# One coordinate for a clamped plate

**Lecturer:** Take a circular pressure-sensor diaphragm of radius $a$ and thickness $h$, made on a chip and clamped at its rim. We treat it as a model: an isotropic, linearly elastic plate without built-in tension. The mid-plane is $z=0$, the deflection $w$ counts positive along $+z$, and a uniform pressure $p$ on the lower face pushes it that way. The upper face is evacuated. I claim that one coordinate, the centre deflection $q$, reproduces the full static solution of the plate equation:

$$w(r)=q\left(1-\frac{r^2}{a^2}\right)^2,\qquad q=\frac{pa^4}{64D},\qquad D=\frac{Eh^3}{12(1-\nu^2)} .$$

Here $E$ is Young's modulus and $\nu$ is Poisson's ratio, with $0\le\nu<1/2$.

**Student:** A plate has infinitely many degrees of freedom. Before you throw all but one away, where does $D$ come from?

## From the solid to the plate

**Lecturer:** From the premise that straight normals stay straight and normal to the bent mid-plane. For small slopes the in-plane displacements are $u_\alpha=-z\,\partial_\alpha w$, with $\alpha=x,y$, so the in-plane strains are

$$\varepsilon_{\alpha\beta}=-z\,\partial_\alpha\partial_\beta w .$$

**Student:** If the normals also keep their length, then $\varepsilon_{zz}=0$, and Hooke's law in general gives a nonzero $\sigma_{zz}$. Yet your $D$ belongs to $\sigma_{zz}=0$. Which do you want?

**Lecturer:** The second. I keep the in-plane strains above and let the thickness adjust. Minimising the three-dimensional energy density over $\varepsilon_{zz}$ at fixed in-plane strains is the condition $\sigma_{zz}=0$, and gives

$$\varepsilon_{zz}=-\frac{\nu}{1-\nu}(\varepsilon_{xx}+\varepsilon_{yy}) .$$

What remains is the plane-stress law,

$$\sigma_{xx}=\frac{E}{1-\nu^2}(\varepsilon_{xx}+\nu\varepsilon_{yy}),\qquad \sigma_{xy}=\frac{E}{1+\nu}\varepsilon_{xy},$$

and the same with $x$ and $y$ exchanged. Since $\int_{-h/2}^{h/2}z^2dz=h^3/12$, the bending energy is

$$U=\frac D2\int\left[(\nabla^2w)^2-2(1-\nu)\left(w_{xx}w_{yy}-w_{xy}^2\right)\right]dA .$$

Subscripts on $w$ denote derivatives.

**Student:** And the plate equation?

**Lecturer:** Define the moments per length

$$M_{\alpha\beta}=\int z\,\sigma_{\alpha\beta}\,dz=-D\left[(1-\nu)\,\partial_\alpha\partial_\beta w+\nu\,\delta_{\alpha\beta}\nabla^2w\right].$$

Then $\delta U=-\int M_{\alpha\beta}\,\partial_\alpha\partial_\beta\delta w\,dA$, with repeated indices summed. Let $n$ be the outward normal and $s$ the arc length along a smooth closed edge. Two integrations by parts over the area and one along the edge give

$$\delta U-\int p\,\delta w\,dA=-\int\left(\partial_\alpha\partial_\beta M_{\alpha\beta}+p\right)\delta w\,dA-\oint M_{nn}\,\partial_n\delta w\,ds+\oint V_n\,\delta w\,ds,$$

$$V_n=Q_n+\partial_sM_{ns},\qquad Q_n=n_\alpha\partial_\beta M_{\alpha\beta}.$$

For constant $D$, $\partial_\alpha\partial_\beta M_{\alpha\beta}=-D\nabla^4w$. Equilibrium for every $\delta w$ in the interior therefore requires

$$D\nabla^4w=p .$$

## Why a free edge has two conditions

**Student:** At a free edge nothing pulls on the material. I count three quantities that ought to vanish: the bending moment $M_{nn}$, the twisting moment $M_{ns}$ and the shear force $Q_n$. You have two boundary terms.

**Lecturer:** Because the edge has two independent motions. Once $\delta w$ is known along the edge, its tangential derivative $\partial_s\delta w$ is known too. The twisting moment works on that derivative, so it joins the shear force. A smooth free edge requires

$$M_{nn}=0,\qquad V_n=Q_n+\partial_sM_{ns}=0 .$$

**Student:** So $M_{ns}$ may survive on a free edge? Show me the smallest case.

**Lecturer:** A square plate of side $L$, centred at the origin, with $w=\kappa xy$. Its only nonzero moment is $M_{xy}=-D(1-\nu)\kappa$, a constant. On each straight side $M_{nn}=0$, $Q_n=0$ and $\partial_sM_{ns}=0$. Both conditions hold, although $M_{ns}\ne0$.

**Student:** The plate is bent and stores energy. Who holds it in that shape?

**Lecturer:** Forces at the four corners, where the edge is not smooth and the integration along it leaves point terms. Their magnitude is $P=2D(1-\nu)|\kappa|$, directed along the local deflection. The corners move by $|\kappa|L^2/4$, and for a linear plate the work is half force times displacement:

$$4\cdot\frac12\,P\,\frac{|\kappa|L^2}{4}=D(1-\nu)\kappa^2L^2 .$$

The energy integral for $w=\kappa xy$ gives the same value. A disc has no corners, so there the two edge conditions are complete.

## The one-coordinate model

**Student:** Back to the clamped disc. What happens to the term with $1-\nu$ in the energy?

**Lecturer:** It integrates to zero, because

$$w_{xx}w_{yy}-w_{xy}^2=\partial_x(w_xw_{yy})-\partial_y(w_xw_{xy})$$

is a divergence, and a clamped edge has $w=0$ and $\partial_nw=0$, hence $w_x=0$. Only $\frac D2\int(\nabla^2w)^2dA$ is left. Now insert $w=q f$ with $f=(1-r^2/a^2)^2$. This shape satisfies both clamping conditions, and

$$\nabla^2f=\frac{8}{a^2}\left(\frac{2r^2}{a^2}-1\right).$$

The substitution $s=r^2/a^2$, $dA=\pi a^2ds$, turns every integral into that of a polynomial:

$$U=\frac12Kq^2,\qquad K=D\int(\nabla^2f)^2dA=\frac{64\pi D}{3a^2},$$

$$\int p\,w\,dA=Fq,\qquad F=\frac{\pi a^2p}{3}.$$

The plate has become a spring $K$ under a force $F$. Minimising $\frac12Kq^2-Fq$ gives

$$q=\frac FK=\frac{pa^4}{64D}.$$

**Student:** You minimised over one number. Had you allowed other shapes, the energy could have dropped further.

**Lecturer:** Test the shape in the plate equation. A second Laplacian gives $\nabla^4f=64/a^4$, a constant, so $D\nabla^4(qf)=p$ at every point. Now add any clamped shape $v$, symmetric or not. Two integrations by parts remove the terms linear in $v$, and the total potential energy changes by

$$\Delta\Pi=\frac D2\int(\nabla^2v)^2dA\ge0 .$$

Equality requires $\nabla^2v=0$ with $v=0$ on the rim, hence $v=0$ throughout. The one-coordinate result is the unique minimum over all clamped shapes.

**Student:** Give the plate a second coordinate and see whether it uses it.

**Lecturer:** Take $w=q_2u^2+q_3u^3$ with $u=1-r^2/a^2$. The same integrals give

$$\frac{16\pi D}{a^2}\begin{pmatrix}4/3&1\\1&6/5\end{pmatrix}\begin{pmatrix}q_2\\q_3\end{pmatrix}=\pi a^2p\begin{pmatrix}1/3\\1/4\end{pmatrix}.$$

The load vector is $1/4$ of the first column of the matrix. Thus $q_2=pa^4/(64D)$ and $q_3=0$: the second coordinate stays at rest.

## Stress at the rim

**Student:** Where is the stress largest?

**Lecturer:** Insert the deflection into the radial and hoop moments:

$$M_r=\frac p{16}\left[(1+\nu)a^2-(3+\nu)r^2\right],\qquad M_\theta=\frac p{16}\left[(1+\nu)a^2-(1+3\nu)r^2\right].$$

Both start at $(1+\nu)pa^2/16$ in the centre and decrease outward. At the rim $M_r=-pa^2/8$ and $M_\theta=\nu M_r$. For our range of $\nu$ the rim value of $M_r$ has the largest magnitude. With $\sigma_{rr}=12M_rz/h^3$, the loaded face $z=-h/2$ carries the tension

$$\sigma_{\text{edge}}=\frac{3pa^2}{4h^2},$$

and the opposite face carries an equal compression.

**Student:** On the loaded face $\sigma_{zz}=-p$, and you set it to zero. How much is that?

**Lecturer:** Compared with the rim stress,

$$\frac{p}{\sigma_{\text{edge}}}=\frac{4h^2}{3a^2}.$$

The ratio falls as the square of $h/a$.

**Student:** There is another omission. A bent disc with a fixed rim must stretch its mid-plane.

**Lecturer:** Bound it. Keep the shape $qf$ and forbid in-plane displacement of the mid-plane. The radial stretch is then $\frac12(w')^2$, the hoop stretch is zero, and the stretching energy is

$$U_s=\frac{Eh}{2(1-\nu^2)}\int\frac{(w')^4}{4}\,dA .$$

Relative to the bending energy this is

$$\frac{U_s}{U}=\frac{12}{35}\,\frac{q^2}{h^2}.$$

In-plane relaxation at fixed $w$ can only lower $U_s$, so the ratio is an upper bound for this shape.

## Numbers

**Student:** Put in numbers, and say which ones you made up.

**Lecturer:** The exercise gives $a$ = 0.5 mm, $h$ = 0.02 mm and $p$ = 20 kPa. The material parameters are assumed: $E$ = 160 GPa, $\nu$ = 0.25 and density $\rho$ = 2500 kg/m³. All results below belong to this model plate.

| Quantity | Formula | Value |
|---|---|---|
| Bending stiffness | $Eh^3/[12(1-\nu^2)]$ | 1.14 × 10⁻⁴ N m |
| Centre deflection | $pa^4/(64D)$ | 172 nm |
| Rim stress | $3pa^2/(4h^2)$ | 9.38 MPa |
| Face pressure over rim stress | $4h^2/(3a^2)$ | 0.00213 |
| Bound on stretching over bending energy | $12q^2/(35h^2)$ | 2.53 × 10⁻⁵ |

Both ratios are below one hundredth here.

## Where one coordinate falls short

**Student:** If the shape is so good, let it vibrate. A spring and a mass give the frequency.

**Lecturer:** With the pressure removed, count only the kinetic energy of transverse motion, $\frac12\rho h\int\dot w^2dA$. For $w=q(t)f$ the mass is

$$m=\rho h\int f^2dA=\frac{\pi a^2\rho h}{5},$$

so

$$\omega^2=\frac Km=\frac{320}{3}\,\frac{D}{\rho ha^4}.$$

Write $\omega=\Omega\,\sqrt{D/(\rho h)}/a^2$. One coordinate gives $\Omega$ = 10.328.

**Student:** Is that the full answer again?

**Lecturer:** No. A vibrating plate obeys $D\nabla^4W=\rho h\omega^2W$. For our shape the left side is constant across the disc, while the right side follows $f$ and vanishes at the rim. Uniform pressure matches the shape; inertia does not. The lowest $\omega^2$ is the minimum of stiffness over mass among all clamped shapes, so a restricted set of shapes gives an upper bound.

**Student:** Then bring back the second coordinate.

**Lecturer:** The mass matrix for $u^2$ and $u^3$ has the entries $1/5$, $1/6$ and $1/7$ in units of $\pi a^2\rho h$. With $\Omega^2=16\mu$, free vibration requires

$$\left(\frac43-\frac\mu5\right)\left(\frac65-\frac\mu7\right)-\left(1-\frac\mu6\right)^2=0 .$$

This is $A\mu^2-B\mu+C=0$ with

$$A=\frac1{35}-\frac1{36},\qquad B=\frac4{21}+\frac6{25}-\frac13,\qquad C=\frac35,$$

and the lower root is

$$\mu=\frac{B-\sqrt{B^2-4AC}}{2A}.$$

It gives $\Omega=4\sqrt\mu$ = 10.217.

**Student:** And with all shapes allowed?

**Lecturer:** Set $k^4=\rho h\omega^2/D$. The equation factors into $(\nabla^2+k^2)(\nabla^2-k^2)W=0$. The rotationally symmetric solutions that are regular at the centre are

$$W=C_1J_0(kr)+C_2I_0(kr).$$

Clamping at $r=a$ requires, with $\lambda=ka$,

$$G(\lambda)=J_0(\lambda)I_1(\lambda)+I_0(\lambda)J_1(\lambda)=0,\qquad\Omega=\lambda^2 .$$

**Student:** Such an equation has many roots. How do you know you have the first?

**Lecturer:** Differentiate: $(\lambda G)'=2\lambda J_0I_0$. Since $I_0>0$, the product $\lambda G$ rises from zero up to the first zero of $J_0$, then falls until the second. At the first zero of $J_1$, which lies between these two, $G=J_0I_1<0$. So the first root lies between the first zeros of $J_0$ and $J_1$, and it is the only root there. Numerically $\lambda_1$ = 3.1962, hence

$$\omega_1=\lambda_1^2\,\frac1{a^2}\sqrt{\frac D{\rho h}},\qquad \lambda_1^2=\Omega_1,$$

with $\Omega_1$ = 10.216.

**Student:** A mode with a nodal diameter might be lower.

**Lecturer:** For $m\ge1$ nodal diameters the condition becomes $J_mI_{m+1}+I_mJ_{m+1}=0$. Both terms are positive up to the first zero of $J_m$. That zero is no smaller than the first zero of $J_1$, which is 3.832 and exceeds $\lambda_1$. The symmetric mode is therefore the lowest.

The static shape $f$ is compared here with the lowest mode $W$ along the radius, both scaled to 1 at the centre; in $r/a$ neither curve depends on the material or the thickness. The two agree at the centre and at the clamped rim, but in between the mode lies lower: at $r=a/2$ it has fallen to 0.52, the static shape only to 0.56.

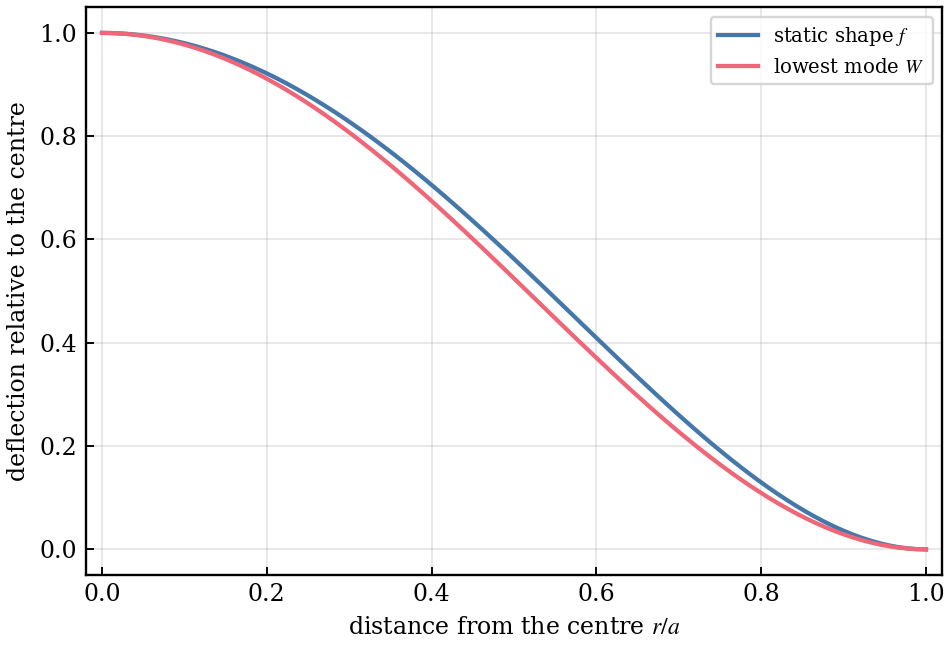

**Student:** So compare the small models with the general statement.

**Lecturer:** Here is the comparison:

| Shapes allowed | $64Dq/(pa^4)$ under uniform pressure | $\Omega$ of the lowest mode | Excess in $\Omega$ |
|---|---|---|---|
| $u^2$ | 1 | 10.328 | 1.1 % |
| $u^2,u^3$ | 1 | 10.217 | 0.012 % |
| All clamped shapes | 1 | 10.216 | 0 |

For the model diaphragm the last row means $\omega_1/(2\pi)$ = 310 kHz.

**Student:** Then one coordinate is complete for the deflection and the rim stress under uniform pressure, but gives an upper bound for the frequency.

**Lecturer:** Yes. The first follows from $\nabla^4f$ being constant, the second from the minimum principle for $\omega^2$. Both hold under the premises we used: a uniform isotropic plate, small slopes, preserved normals, plane stress, no mid-plane tension, a rigidly clamped rim, and transverse inertia alone.